\section*{Premises and claim}

I want the ratio of rate constants for the step in which a surface hydroxyl protonates a methyl ligand of adsorbed trimethylaluminium on alumina. With X standing for H or D, and $\equiv$ for the bond to the solid, the step is
\begin{equation}
\equiv\!\mathrm{O{-}X} + \mathrm{Al(CH_3)_3} \;\rightarrow\; \equiv\!\mathrm{O{-}Al(CH_3)_2} + \mathrm{CH_3X}.
\label{step}
\end{equation}
The ligands carry ordinary hydrogen on both surfaces. I define $k_X$ as the rate constant per adsorbed complex, with the precursor already next to its hydroxyl. I take the transfer as rate-limiting and irreversible, and the coverage of complexes as equal on the two surfaces. The ratio of the rates is then $k_H/k_D$.

My conventions are these. The wavenumber $w_X$ of the O--X stretch is harmonic, so that one quantum is $hcw_X$. Energies are counted from the bottom of the reactant well, and $V_0$ is the height of the potential at the transition state above that bottom. The Born--Oppenheimer potential is the same for both isotopes. The claim to be examined is
\begin{equation}
\frac{k_H}{k_D}=\exp\!\left[\frac{hc\,(w_H-w_D)}{2k_BT}\right],
\qquad k_BT\ll hc\,w_D .
\label{claim}
\end{equation}
Its premises are transition-state theory without tunnelling or recrossing, an O--X stretch that becomes the reaction coordinate, and isotope-insensitive frequencies for all other modes. The condition on the right puts the stretch in its ground level.

\section*{One coordinate, one level}

For the smallest model I hold the oxygen and the ligand fixed and let X move on the line between them. The displacement $x$ from the O--X equilibrium is the sole coordinate, and the mass $m_X$ of the isotope is the sole moving mass. Near the minimum the potential is $\tfrac12 f x^2$ with a common force constant $f$, hence
\begin{equation}
w_X=\frac{1}{2\pi c}\sqrt{\frac{f}{m_X}},\qquad
\frac{w_H}{w_D}=\sqrt{\frac{m_D}{m_H}} .
\label{freq}
\end{equation}
The ground-state function $\exp(-\sqrt{m_Xf}\,x^2/2\hbar)$ solves the Schr\"odinger equation of this well with the energy $\tfrac12\hbar\sqrt{f/m_X}=\tfrac12hcw_X$. I keep this one level for each isotope. The reactant partition function then has a single term,
\begin{equation}
Q_X=\exp\!\left(-\frac{hcw_X}{2k_BT}\right).
\label{q1}
\end{equation}

At the top of the barrier I treat the motion along $x$ as classical. A particle with momentum $p>0$ crosses the dividing surface with speed $p/m_X$ and does not return. The equilibrium flux per reactant is
\begin{equation}
k_X=\frac{1}{hQ_X}\int_0^\infty \frac{p}{m_X}\,
\exp\!\left[-\frac{V_0+p^2/2m_X}{k_BT}\right]dp
=\frac{k_BT}{h}\,\frac{e^{-V_0/k_BT}}{Q_X}.
\label{flux}
\end{equation}
The mass has dropped out of the integral: the lighter isotope crosses faster, but it has fewer momentum states per unit of energy, and the two factors cancel. The isotope therefore enters through $Q_X$ alone. Inserting the single level gives
\begin{equation}
k_X=\frac{k_BT}{h}\exp\!\left[-\frac{V_0-\tfrac12hcw_X}{k_BT}\right],
\label{kone}
\end{equation}
and the ratio is
\begin{equation}
R_1=\frac{k_H}{k_D}=\exp\!\left[\frac{hc\,(w_H-w_D)}{2k_BT}\right].
\label{rone}
\end{equation}
In the one-level model this is an identity at every temperature. The barrier height has cancelled as well. The sign follows from the two zero-point energies: O--H starts higher in the well than O--D, and neither isotope has a quantum of this motion left at the top, so O--H has less energy to gain.

The temperature dependence says the same. With $E_X=k_BT^2\,d\ln k_X/dT$ I obtain
\begin{equation}
E_X=k_BT+V_0-\tfrac12hcw_X,\qquad
E_D-E_H=\tfrac12hc\,(w_H-w_D).
\label{act}
\end{equation}
Writing $k_X=A_X\exp(-E_X/k_BT)$ gives $A_X=e\,k_BT/h$ for both isotopes, where $e$ is the base of the natural logarithm. The whole isotope effect of the one-level model sits in the activation energy.

\section*{Numbers at the growth temperature}

I set $T$ to 400 K and use masses of 1.00783 amu for H and 2.01410 amu for D. For the O--H stretch I assume a wavenumber of 3700 cm$^{-1}$, and for the barrier an assumed height $V_0$ of 0.9 eV. All rates and ratios below belong to this model.

Equation \eqref{freq} gives an O--D wavenumber of 2617 cm$^{-1}$. The zero-point energies are 229 meV for O--H and 162 meV for O--D. Subtracting them from $V_0$ leaves 0.671 eV and 0.738 eV to be gained. The rate constants from \eqref{kone} are 2.96 × 10⁴ s$^{-1}$ for the hydroxylated surface and 4220 s$^{-1}$ for the deuterated one.

Their quotient is 7.01. Equation \eqref{claim}, evaluated from the two wavenumbers without any reference to $V_0$, gives 7.01. The difference of the activation energies is 67.1 meV, to be compared with a thermal energy $k_BT$ of 34.5 meV.

\section*{Adding the excited levels}

To see where the condition in \eqref{claim} comes from, I now restore the excited levels of the stretch. I continue the harmonic ladder without an upper end, which defines a second model with the same flux at the top. With $u_X=hcw_X/k_BT$ the partition function is a geometric series,
\begin{equation}
Q_X=\sum_{n=0}^{\infty}e^{-u_X(n+1/2)}=\frac{1}{2\sinh(u_X/2)} .
\label{qall}
\end{equation}
Equation \eqref{flux} still holds, so the ratio becomes
\begin{equation}
R=\frac{\sinh(u_H/2)}{\sinh(u_D/2)}
=R_1\,C,\qquad
C=\frac{1-e^{-u_H}}{1-e^{-u_D}} .
\label{rall}
\end{equation}
The first factor is the zero-point result. The second collects everything that the excited levels do. Because $u_H>u_D$, the numerator of $C$ is larger than its denominator, and $C>1$. Thermal excitation populates the O--D ladder more than the O--H ladder; this enlarges $Q_D$ by the larger factor and slows the deuterated surface more.

When $k_BT\ll hcw_D$, both exponentials in $C$ vanish and $R/R_1\to1$. This is the sense in which \eqref{claim} is a limit. In the opposite limit, $k_BT\gg hcw_H$, the hyperbolic sines reduce to their arguments and
\begin{equation}
k_X\to c\,w_X\,e^{-V_0/k_BT},\qquad
R\to\frac{w_H}{w_D}=\sqrt{\frac{m_D}{m_H}} ,
\label{hot}
\end{equation}
which is 1.41 for the masses used here. The classical ratio is the ratio of the attempt frequencies, whereas $R_1$ tends to 1.

Between the limits $C$ changes monotonically. With $b=1/k_BT$ and $\varepsilon_X=hcw_X$,
\begin{equation}
\frac{d\ln C}{db}=\frac{\varepsilon_H}{e^{b\varepsilon_H}-1}
-\frac{\varepsilon_D}{e^{b\varepsilon_D}-1}<0 .
\label{mono}
\end{equation}
The sign follows because $(e^{b\varepsilon}-1)/\varepsilon=b+b^2\varepsilon/2+\dots$ has positive terms and grows with $\varepsilon$, so its reciprocal falls. Hence $C$ rises with temperature from 1 towards $w_H/w_D$, and at any finite temperature above zero
\begin{equation}
R_1<R<\frac{w_H}{w_D}\,R_1 .
\label{bounds}
\end{equation}
The zero-point formula is a lower bound to the ratio of the harmonic model.

I evaluate both ratios at the working temperature and at two higher ones, keeping the wavenumbers fixed:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $R_1$ & $R$ & $C-1$ (per cent)\\ \hline
400 & 7.009 & 7.010 & 0.0080\\
800 & 2.647 & 2.668 & 0.78\\
1600 & 1.627 & 1.733 & 6.5
\end{tabular}
\end{center}

The excess $C-1$ reaches 1 per cent at 847 K. Since $C$ rises monotonically, the excess stays smaller at all lower temperatures. The working temperature lies below this mark, so for the assumed wavenumber the one-level model reproduces the harmonic ratio to within that margin.

The isotope ratio $k_H/k_D$ is plotted on a logarithmic scale against temperature for the one-level model and the harmonic ladder, with the wavenumbers held at 3700 cm$^{-1}$ for O--H and 2617 cm$^{-1}$ for O--D. The two curves are indistinguishable at 400 K and separate on heating. The ladder result $R$ levels off towards the classical ratio of 1.41, whereas $R_1$ falls below it.

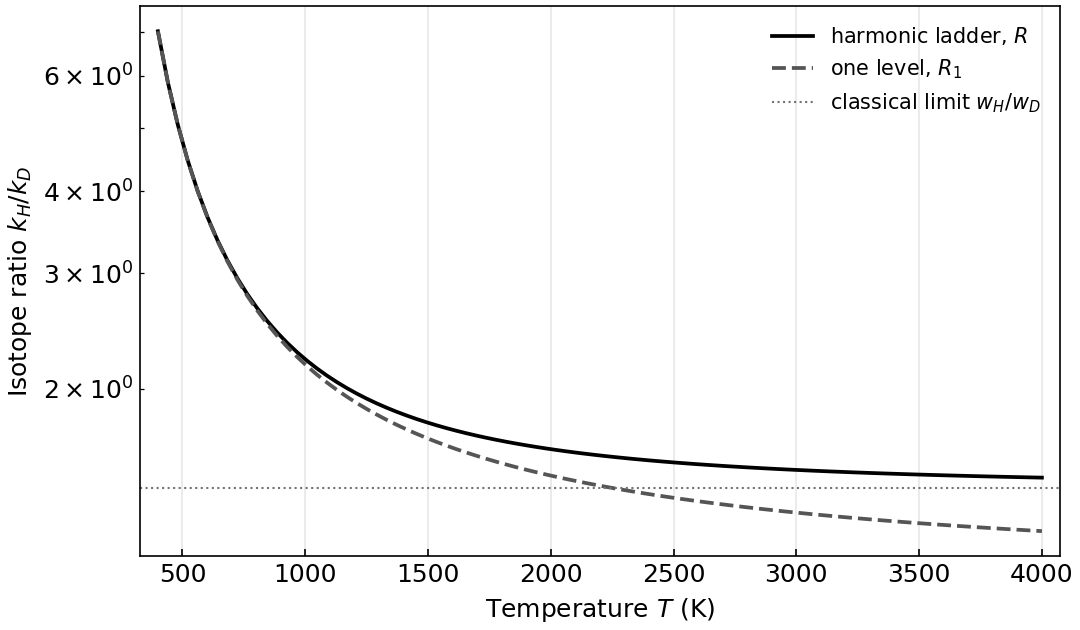

\section*{Comparison with the many-mode statement}

The general statement concerns a complex with $N$ vibrational modes. I number the O--X stretch as mode 1. At the transition state this mode has become the reaction coordinate, and $N-1$ vibrations remain, marked by a double dagger. I treat all degrees of freedom of the bound complex as harmonic vibrations, with equal electronic and symmetry factors for the two isotopes. Transition-state theory then gives
\begin{equation}
k_X=\frac{k_BT}{h}\,e^{-V_0/k_BT}\,
\frac{\prod_{i=1}^{N}2\sinh(u_{i,X}/2)}
{\prod_{j=1}^{N-1}2\sinh(u^{\ddagger}_{j,X}/2)} .
\label{many}
\end{equation}
For $N=1$ the lower product is empty, and \eqref{many} is the ladder model.

A spectator mode is isotope-insensitive if its frequency is the same for H and D. Its frequency in the reactant may differ from that at the transition state. Under this premise every factor except $i=1$ appears identically in $k_H$ and $k_D$ and cancels. What remains is \eqref{rall}, and for $k_BT\ll hcw_D$ it becomes \eqref{claim}. The cancellation needs no assumption about how strongly the spectators are excited: soft modes of the aluminium--ligand frame may be fully classical. The low-temperature condition concerns the O--X stretch alone.

The premise about the transition state carries weight. Suppose that one of its vibrations does involve X, with wavenumbers $w_H^\ddagger$ and $w_D^\ddagger$, and that this mode is in its ground level too. Its factor in the denominator of \eqref{many} tends to $\exp(hcw_X^\ddagger/2k_BT)$, so that
\begin{equation}
\frac{k_H}{k_D}=\exp\!\left\{\frac{hc}{2k_BT}
\left[(w_H-w_D)-(w_H^{\ddagger}-w_D^{\ddagger})\right]\right\}.
\label{retained}
\end{equation}
Zero-point energy that survives at the top is not released. For an assumed difference $w_H^\ddagger-w_D^\ddagger$ of 400 cm$^{-1}$, the ratio at 400 K falls from 7.01 to 3.41.

With that difference set to zero, \eqref{retained} returns to \eqref{claim}. The one-coordinate, one-level model thus contains the whole zero-point result: the isotope ratio is the Boltzmann factor of the O--X zero-point energy difference released on the way to the transition state.